# First-order real-gas correction to choked orifice flow: margin comments

A gas leaves a vessel through a choked orifice. At fixed inlet pressure and temperature, a weak correction to its equation of state changes the isentropic choked mass flux $G$ by

$$\delta\ln G=\delta\ln\rho+\frac{\delta(\Delta h)}{2\,\Delta h}.\tag{1}$$

Here $\rho$ is the density and $\Delta h$ is the enthalpy drop from the inlet. Both terms are evaluated at the unperturbed throat pressure, and the shift of that pressure enters $\ln G$ at second order. Each comment below takes one phrase of this statement and supplies the premise or step behind it.

### 1. Beside "isentropic": premises and conventions

- **P1.** The flow is steady, one-dimensional, adiabatic and frictionless, without shaft work or gravity. The orifice is a converging passage. Its smallest section, the throat, has area $A$ and is filled by a uniform stream, so the mass flow is $\dot m=GA$.
- **P2.** The gas is a single phase of fixed composition in local equilibrium.
- **P3.** In the vessel the gas is at rest at pressure $P_0$ and temperature $T_0$. These two values are held fixed when the equation of state is changed.
- **P4.** The back pressure lies below the throat pressure found in comment 3, and the throat carries the largest flux that the passage admits.
- **P5.** The molar Gibbs energy is a smooth function of $T$, $P$ and a parameter $\lambda$. At $\lambda=0$ it describes an ideal gas of constant molar heat capacity $c_p>R$. The gas of interest has $\lambda=1$.

Pressures are absolute. The volume $v$, enthalpy $h$ and entropy $s$ are molar, $R$ is the gas constant, $M$ is the molar mass, and $\rho=M/v$. The subscript 0 marks the inlet, a star marks the throat of the ideal gas, and the subscript t marks the throat of the perturbed gas. By P1 and P2 no entropy is produced or exchanged, so $s=s_0$ along the stream.

### 2. Beside "mass flux": one variable suffices

The steady energy balance for a stream of speed $u$ is $h+\tfrac12Mu^2=h_0$. With $\Delta h=h_0-h$ it gives $u=\sqrt{2\Delta h/M}$. On the isentrope $s=s_0$ the pressure fixes the state, so the local mass flux $\Gamma=\rho u$ is a function of the local pressure:

$$\Gamma(P)=\rho\sqrt{\frac{2\Delta h}{M}}=\frac{\sqrt{2M\Delta h}}{v}.\tag{2}$$

Putting $ds=0$ in $dh=T\,ds+v\,dP$ gives

$$\Delta h(P)=\int_P^{P_0}v\,d\tilde P,\qquad \frac{d\,\Delta h}{dP}=-v,\tag{3}$$

where the integral runs along the isentrope. Equations (2) and (3) hold for every $\lambda$.

### 3. Beside "choked": the flux is a maximum

Define the sound speed by $c^2=(\partial P/\partial\rho)_s$. The density factor in (2) then has the logarithmic derivative $1/(\rho c^2)$. By (3), the square root has the logarithmic derivative $-v/(2\Delta h)=-1/(\rho u^2)$. Together,

$$\frac{d\ln\Gamma}{dP}=\frac1\rho\left(\frac1{c^2}-\frac1{u^2}\right).\tag{4}$$

As the pressure falls from $P_0$, the flux rises from zero for as long as $u<c$, and it is stationary at $u=c$.

Mass conservation keeps the product of $\Gamma$ and the local cross-section constant, so $\Gamma$ must rise along a converging passage. With a continuous pressure it cannot pass the first maximum of $\Gamma(P)$. By P4 the throat reaches this maximum:

$$G=\Gamma(P_{\mathrm t}),\qquad \left.\frac{d\Gamma}{dP}\right|_{P_{\mathrm t}}=0.\tag{5}$$

### 4. Beside "unperturbed throat pressure": the ideal gas

Introduce

$$k=\frac{R}{c_p}=\frac{\gamma-1}{\gamma},\qquad x=\frac{P}{P_0},\qquad y=\ln x,\qquad \tau=\frac{T}{T_0},$$

where $\gamma=c_p/(c_p-R)$ is the heat-capacity ratio of the ideal gas. Measure the flux by

$$f=\ln\frac{\Gamma}{\Gamma_{\mathrm{ref}}},\qquad \Gamma_{\mathrm{ref}}=P_0\sqrt{\frac{M}{RT_0}}.$$

At $\lambda=0$, constant entropy means $c_p\ln\tau=R\ln x$, or $\tau=e^{ky}$. Then $v=(RT_0/P_0)\,x^{k-1}$ and $\Delta h=c_pT_0(1-\tau)$, and (2) becomes

$$f_{\mathrm{id}}(y)=(1-k)\,y+\frac12\ln\frac{2(1-\tau)}{k}.$$

A prime on $f$ denotes $d/dy$. Since $d\tau/dy=k\tau$,

$$f_{\mathrm{id}}'=(1-k)-\frac{k\tau}{2(1-\tau)},\qquad f_{\mathrm{id}}''=-\frac{k^2\tau}{2(1-\tau)^2}.\tag{6}$$

The second derivative is negative for $0<\tau<1$, so the zero of the first derivative is the single maximum. It lies at

$$\tau_*=\frac{2(1-k)}{2-k}=\frac{2}{\gamma+1},\qquad x_*=\tau_*^{\,1/k}.\tag{7}$$

Substituting $1-\tau_*=k/(2-k)$ gives the enthalpy drop, the curvature $\kappa$ of the maximum and the ideal flux:

$$2\Delta h_*=\gamma RT_*,\qquad \kappa\equiv-f_{\mathrm{id}}''(y_*)=(1-k)(2-k),\tag{8}$$

$$G_{\mathrm{id}}=\Gamma_{\mathrm{ref}}\sqrt\gamma\;\tau_*^{(\gamma+1)/[2(\gamma-1)]}.\tag{9}$$

Because $0<k<1$, the curvature $\kappa$ is positive.

### 5. Beside "weak correction": what the symbol δ holds fixed

Each value of $\lambda$ has its own isentrope through the point $(P_0,T_0)$. For a quantity $X$ on that isentrope, define

$$\delta X=\left.\frac{\partial X}{\partial\lambda}\right|_{\lambda=0}\quad\text{at fixed }P,\ P_0,\ T_0.$$

The first-order change of $X$ is $\lambda\,\delta X$. The choked flux has no free pressure argument, so $\delta\ln G$ means $d\ln G/d\lambda$ at $\lambda=0$, with the throat allowed to move.

By P5 the flux function can be expanded near $y_*$:

$$f(y,\lambda)=f_{\mathrm{id}}(y)+\lambda f_1(y)+\lambda^2f_2(y)+O(\lambda^3).$$

Taking the logarithm of (2) and differentiating at fixed $P$ and $M$ identifies the first coefficient:

$$f_1=\delta\ln\rho+\eta,\qquad \eta\equiv\frac{\delta(\Delta h)}{2\Delta h}.\tag{10}$$

This holds at any pressure below $P_0$. To obtain (1), it remains to show that $\delta\ln G=f_1(y_*)$.

### 6. Beside "at second order": the central step

The perturbed throat satisfies $f'(y_{\mathrm t},\lambda)=0$. Since $\kappa\neq0$, the implicit function theorem gives a smooth solution $y_{\mathrm t}(\lambda)$ through $y_*$, and by continuity it remains a maximum for small $\lambda$. Write $\Delta y=y_{\mathrm t}-y_*$. Expanding the throat condition gives $-\kappa\,\Delta y+\lambda f_1'(y_*)=O(\lambda^2)$, so

$$\Delta y=\ln\frac{P_{\mathrm t}}{P_*}=\lambda\,\frac{f_1'(y_*)}{\kappa}+O(\lambda^2).\tag{11}$$

The throat pressure therefore moves at first order. Now expand the flux itself, with all coefficients taken at $y_*$:

$$f(y_{\mathrm t},\lambda)=f_{\mathrm{id}}+f_{\mathrm{id}}'\,\Delta y+\lambda f_1-\tfrac12\kappa\,\Delta y^2+\lambda f_1'\,\Delta y+\lambda^2f_2+O(\lambda^3).$$

The one first-order term that contains the shift is $f_{\mathrm{id}}'\,\Delta y$, and it vanishes because $f_{\mathrm{id}}'(y_*)=0$. Inserting (11) in the remaining terms gives

$$\ln\frac{G}{G_{\mathrm{id}}}=\lambda f_1+\lambda^2\left[f_2+\frac{(f_1')^2}{2\kappa}\right]+O(\lambda^3).\tag{12}$$

The coefficient of $\lambda$ is $f_1(y_*)$, which with (10) proves (1). The whole contribution of the shift is

$$S\equiv f(y_{\mathrm t},\lambda)-f(y_*,\lambda)=\lambda^2\,\frac{(f_1')^2}{2\kappa}+O(\lambda^3).\tag{13}$$

Its leading term is not negative, whichever way the throat moves. It is one of two second-order terms in (12); the other, $\lambda^2f_2$, is present even at fixed pressure.

The two terms of $f_{\mathrm{id}}'$ in (6) show how the first-order effect cancels. The shift changes $\ln\rho$ by $(1-k)\Delta y$ and $\ln u$ by $-(1-k)\Delta y$. These amounts must be included to find the throat density or the throat speed separately, but they drop out of the product.

### 7. Beside "both terms": a local value and an average

Let $\zeta=\delta v/v=-\delta\ln\rho$ be the fractional change of volume at a given pressure. The limits of the integral (3) do not depend on $\lambda$, so $\delta(\Delta h)$ is the integral of $\zeta v$. Equation (1) becomes

$$\delta\ln G=-\zeta_*+\tfrac12\langle\zeta\rangle,\qquad \langle\zeta\rangle=\frac{\int_{P_*}^{P_0}\zeta\,v\,dP}{\int_{P_*}^{P_0}v\,dP}.\tag{14}$$

The density term samples the correction at the throat, while the enthalpy term averages it over the expansion. If $\zeta$ keeps one sign, the two terms oppose each other: a denser gas carries more mass per volume but gains less speed from the same pressure drop.

If $\zeta$ is uniform, (14) reduces to $-\zeta_0/2$. The inlet compressibility factor is $Z_0=P_0v_0/(RT_0)=1+\lambda\zeta_0+O(\lambda^2)$, so in this special case the correction equals, to first order, a factor $Z_0^{-1/2}$.

### 8. Beside "fixed inlet pressure and temperature": the throat temperature changes

To evaluate (1), specify the correction by a second virial coefficient $B(T)$:

$$g(T,P)=g_{\mathrm{id}}(T,P)+\lambda B(T)P.$$

A prime on $B$ denotes $d/dT$. The relations $v=\partial g/\partial P$, $s=-\partial g/\partial T$ and $h=g+Ts$ give

$$v=\frac{RT}{P}+\lambda B,\qquad s=s_{\mathrm{id}}-\lambda B'P,\qquad h=h_{\mathrm{id}}+\lambda(B-TB')P.\tag{15}$$

At fixed $P_0$ and $T_0$, the inlet entropy and enthalpy thus both depend on $\lambda$. Equating the entropy in the stream to the perturbed inlet entropy gives the isentrope

$$c_p\ln\frac{T}{T_0}-R\ln\frac{P}{P_0}=\lambda\left[B'(T)P-B_0'P_0\right].\tag{16}$$

Differentiate with respect to $\lambda$ at fixed $P$ and set $\lambda=0$. The right side already carries a factor $\lambda$, so its bracket is evaluated on the ideal isentrope:

$$\theta\equiv\delta\ln T=\frac{B'P-B_0'P_0}{c_p}.\tag{17}$$

The volume in (15) changes through this temperature change and through the explicit term $\lambda B$. Hence $\delta v=(RT/P)\,\theta+B$, and

$$\delta\ln\rho=-\theta-\frac{BP}{RT}.\tag{18}$$

### 9. Beside "enthalpy drop": both ends are corrected

By (15), the inlet enthalpy changes by $(B_0-T_0B_0')P_0$. The enthalpy in the stream changes by $(B-TB')P+c_pT\theta$. The difference is

$$\delta(\Delta h)=(B_0-T_0B_0')P_0-(B-TB')P-c_pT\theta.\tag{19}$$

By (17), $c_pT\theta=TB'P-TB_0'P_0$. The terms in $TB'P$ cancel, leaving

$$\delta(\Delta h)=B_0P_0-BP-(T_0-T)B_0'P_0.\tag{20}$$

This expression vanishes at the inlet. With $dT/dP=kT/P$, its pressure derivative is $-B-(RT/P)\theta=-\delta v$, as (3) requires.

The temperature change enters (1) twice. It contributes $-\theta_*$ through (18). Through (19) and (8) it contributes $-c_pT_*\theta_*/(\gamma RT_*)=-\theta_*/(\gamma-1)$. The sum is $-\theta_*/k$, which is of first order. Comment 6 allows the throat pressure to be frozen, but the temperature at that pressure must follow the perturbed isentrope.

### 10. Beside "evaluated at the throat": the closed form

Insert (17), (18) and (20) in (1), and use $2\Delta h_*=2c_p(T_0-T_*)=\gamma RT_*$:

$$\delta\ln G=-\frac{B_*P_*}{RT_*}-\frac{B_*'P_*-B_0'P_0}{c_p}+\frac{B_0P_0-B_*P_*}{\gamma RT_*}-\frac{B_0'P_0}{2c_p}.$$

Put $P_*=x_*P_0$, $T_*=2T_0/(\gamma+1)$ and $1/c_p=k/R$. Collecting the terms in $B$ and in $B'$ gives

$$\delta\ln G=\frac{P_0}{RT_0}\left\{\frac{\gamma+1}{2\gamma}\Big[B_0-(\gamma+1)x_*B_*\Big]+\frac{kT_0}{2}\Big[B_0'-2x_*B_*'\Big]\right\}.\tag{21}$$

At fixed $T_0$ the correction is proportional to $P_0$. It requires $B$ and $B'$ at two known temperatures, $T_0$ and $T_*$. Equation (1) rests on P1–P5; equation (21) adds the equation of state (15). Both give the term of first order in $\lambda$.

### 11. Beside "the shift of that pressure": its size

Equations (11) and (13) need $f_1'$. Along the ideal isentrope, $dP/dy=P$ and $dT/dy=kT$. Therefore

$$\frac{d\theta}{dy}=\frac{P}{RT}\left(kTB'+k^2T^2B''\right),\qquad \frac{d}{dy}\frac{BP}{RT}=\frac{P}{RT}\left[(1-k)B+kTB'\right].$$

From (3), $d\,\Delta h/dy=-RT$ and $d\,\delta(\Delta h)/dy=-(BP+RT\theta)$, so

$$\frac{d\eta}{dy}=\frac{RT}{2\Delta h}\left(2\eta-\theta-\frac{BP}{RT}\right).$$

At the throat $RT/(2\Delta h)=1-k$ by (8). Combining the three derivatives according to (10) and (18) gives

$$f_1'(y_*)=(1-k)(2\eta_*-\theta_*)-\frac{P_*}{RT_*}\left[2(1-k)B_*+2kT_*B_*'+k^2T_*^2B_*''\right].\tag{22}$$

The first-order throat pressure thus involves $B''$, which is absent from the first-order flux (21).

### 12. Beside "equation of state": a model that can be solved without expansion

Take $c_p>2R$ and

$$B(T)=b-a\,\frac{T_0}{T},\qquad \alpha=\frac{aP_0}{RT_0},\qquad \beta=\frac{bP_0}{RT_0},$$

with positive constants $a$ and $b$. Then $B_0=b-a$, $B_*=b-a/\tau_*$, $T_0B_0'=a$ and $T_0B_*'=a/\tau_*^2$. Equation (21) reduces to

$$\delta\ln G=K(\beta-\alpha)+\frac k2\,\alpha,\qquad K=\frac{\gamma+1}{2\gamma}\left[1-(\gamma+1)x_*\right].\tag{23}$$

At $\lambda=1$ the difference $\beta-\alpha$ equals $Z_0-1$. A gas with $a=b$ has $Z_0=1$ and yet a positive correction $k\alpha/2$. The inlet compressibility factor therefore does not determine the flux correction.

For this model the isentrope (16) reads $k^{-1}\ln\tau-\ln x=\lambda\alpha(x/\tau^2-1)$. With the parameter $w=x/\tau^2$ it becomes explicit:

$$\ln\tau=\frac{\ln w+\lambda\alpha(w-1)}{1/k-2},\qquad x=w\tau^2.\tag{24}$$

For $\lambda\ge0$ both $\tau$ and $x$ increase with $w$, and $w=1$ is the inlet. Equations (15) and (2) give

$$V\equiv\frac{P_0v}{RT_0}=\frac{\tau}{x}+\lambda\left(\beta-\frac{\alpha}{\tau}\right),$$

$$H\equiv\frac{\Delta h}{RT_0}=\frac{1-\tau}{k}+\lambda\left[\beta-2\alpha-\left(\beta-\frac{2\alpha}{\tau}\right)x\right],$$

$$\Gamma=\Gamma_{\mathrm{ref}}\,\frac{\sqrt{2H}}{V}.\tag{25}$$

Maximising (25) over $w$ gives $G$ and $P_{\mathrm t}$ to all orders in $\lambda$. Evaluating it at the $w$ for which $x=x_*$ gives the flux with the throat pressure frozen, and hence $S$.

### 13. Beside the result: carbon tetrafluoride at 30 bar and 40 °C

A vessel of CF₄ at 30 bar and 313.15 K discharges through an orifice of diameter 0.25 mm into a back pressure of 1 bar. Represent it by the model gas of comment 12, with a molecular mass of 88 amu and three assumed parameters: $c_p/R$ = 7.5, $b$ = 140 cm³/mol and $a$ = 220 cm³/mol. All the results below belong to this model and are not measured properties of CF₄.

**Unperturbed flow.** With $\gamma$ = 1.154, equation (7) gives $T_*$ = 290.8 K and $P_*$ = 17.21 bar. Equation (9) gives $G_{\mathrm{id}}$ = 1.115 × 10⁴ kg/(m² s), or a mass flow of 0.5474 g/s.

**First-order terms.** The virial coefficients are $B_0$ = −80.0 cm³/mol and $B_*$ = −96.9 cm³/mol, and $Z_0$ = 0.9078. At the unperturbed throat pressure:

| Quantity | Equation | Value |
|---|---|---|
| $\theta_*$ | (17) | -0.0113 |
| $\delta\ln\rho$ | (18) | 0.0803 |
| $\Delta h_*$ in J/mol | (8) | 1395 |
| $\delta(\Delta h)$ in J/mol | (20) | −120.4 |
| $\eta_*$ | (10) | -0.0431 |
| $\delta\ln G$ | (1) | 0.0372 |

The gain in density outweighs the loss in speed. At $\lambda=1$ the first-order flux $G_{\mathrm{id}}\exp(\delta\ln G)$ exceeds the ideal flux by 3.79 %, and the mass flow is 0.5681 g/s.

The volume change $\zeta$ runs from -0.0922 at the inlet to -0.0803 at the throat. Treating it as uniform would give the larger correction 0.0461. Omitting the temperature change $\theta_*$ would give -0.0477, which has the wrong sign.

**The throat shift.** Equation (22) gives $f_1'(y_*)$ = 0.0156. By (11), $\Delta y$ = 0.00966 to first order, and by (13) the leading coefficient of $S$ is 7.55 × 10⁻⁵. The unexpanded solution (25) gives the following values, where the remainder is $\ln(G/G_{\mathrm{id}})-\lambda\,\delta\ln G$:

| $\lambda$ | $\lambda\,\delta\ln G$ | $\ln(G/G_{\mathrm{id}})$ | remainder$/\lambda^2$ | $S/\lambda^2$ |
|---|---|---|---|---|
| 1/4 | 0.00929 | 0.00944 | 0.00239 | 7.73 × 10⁻⁵ |
| 1/2 | 0.01858 | 0.01918 | 0.00242 | 7.93 × 10⁻⁵ |
| 1 | 0.03716 | 0.03964 | 0.00248 | 8.34 × 10⁻⁵ |

At $\lambda=1$ the throat pressure is 17.38 bar, above the back pressure as P4 requires, and the mass flow is 0.5696 g/s. The first-order mass flow falls short of this by 0.25 %. The movement of the throat accounts for less than a tenth of that remainder.

The local mass flux $\Gamma/G_{\mathrm{id}}$ from (25) is plotted against $x=P/P_0$ for $\lambda=0$, 1/2 and 1, with the inlet held at 30 bar and 40 °C. The correction lifts the curve and moves its maximum from $x_*$ = 0.574 to 0.579 at $\lambda=1$, but the top is so flat that the flux at $x_*$ is almost the maximum flux. The horizontal line, the first-order result $\exp(\delta\ln G)$, lies just below the peak of the $\lambda=1$ curve.

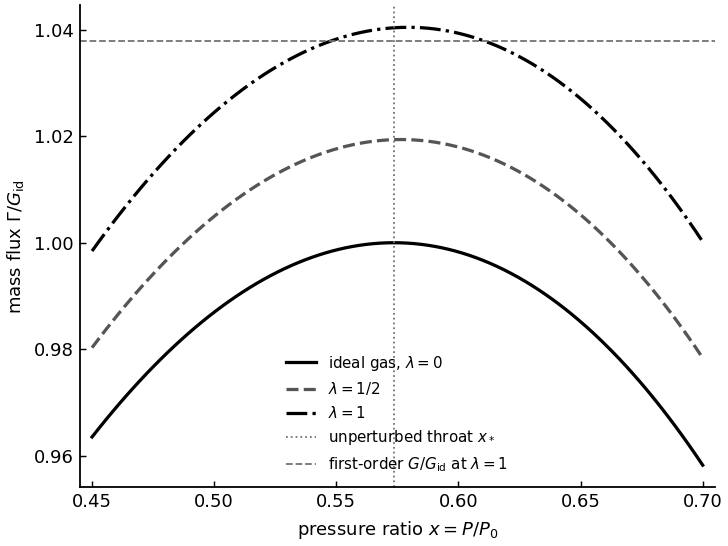

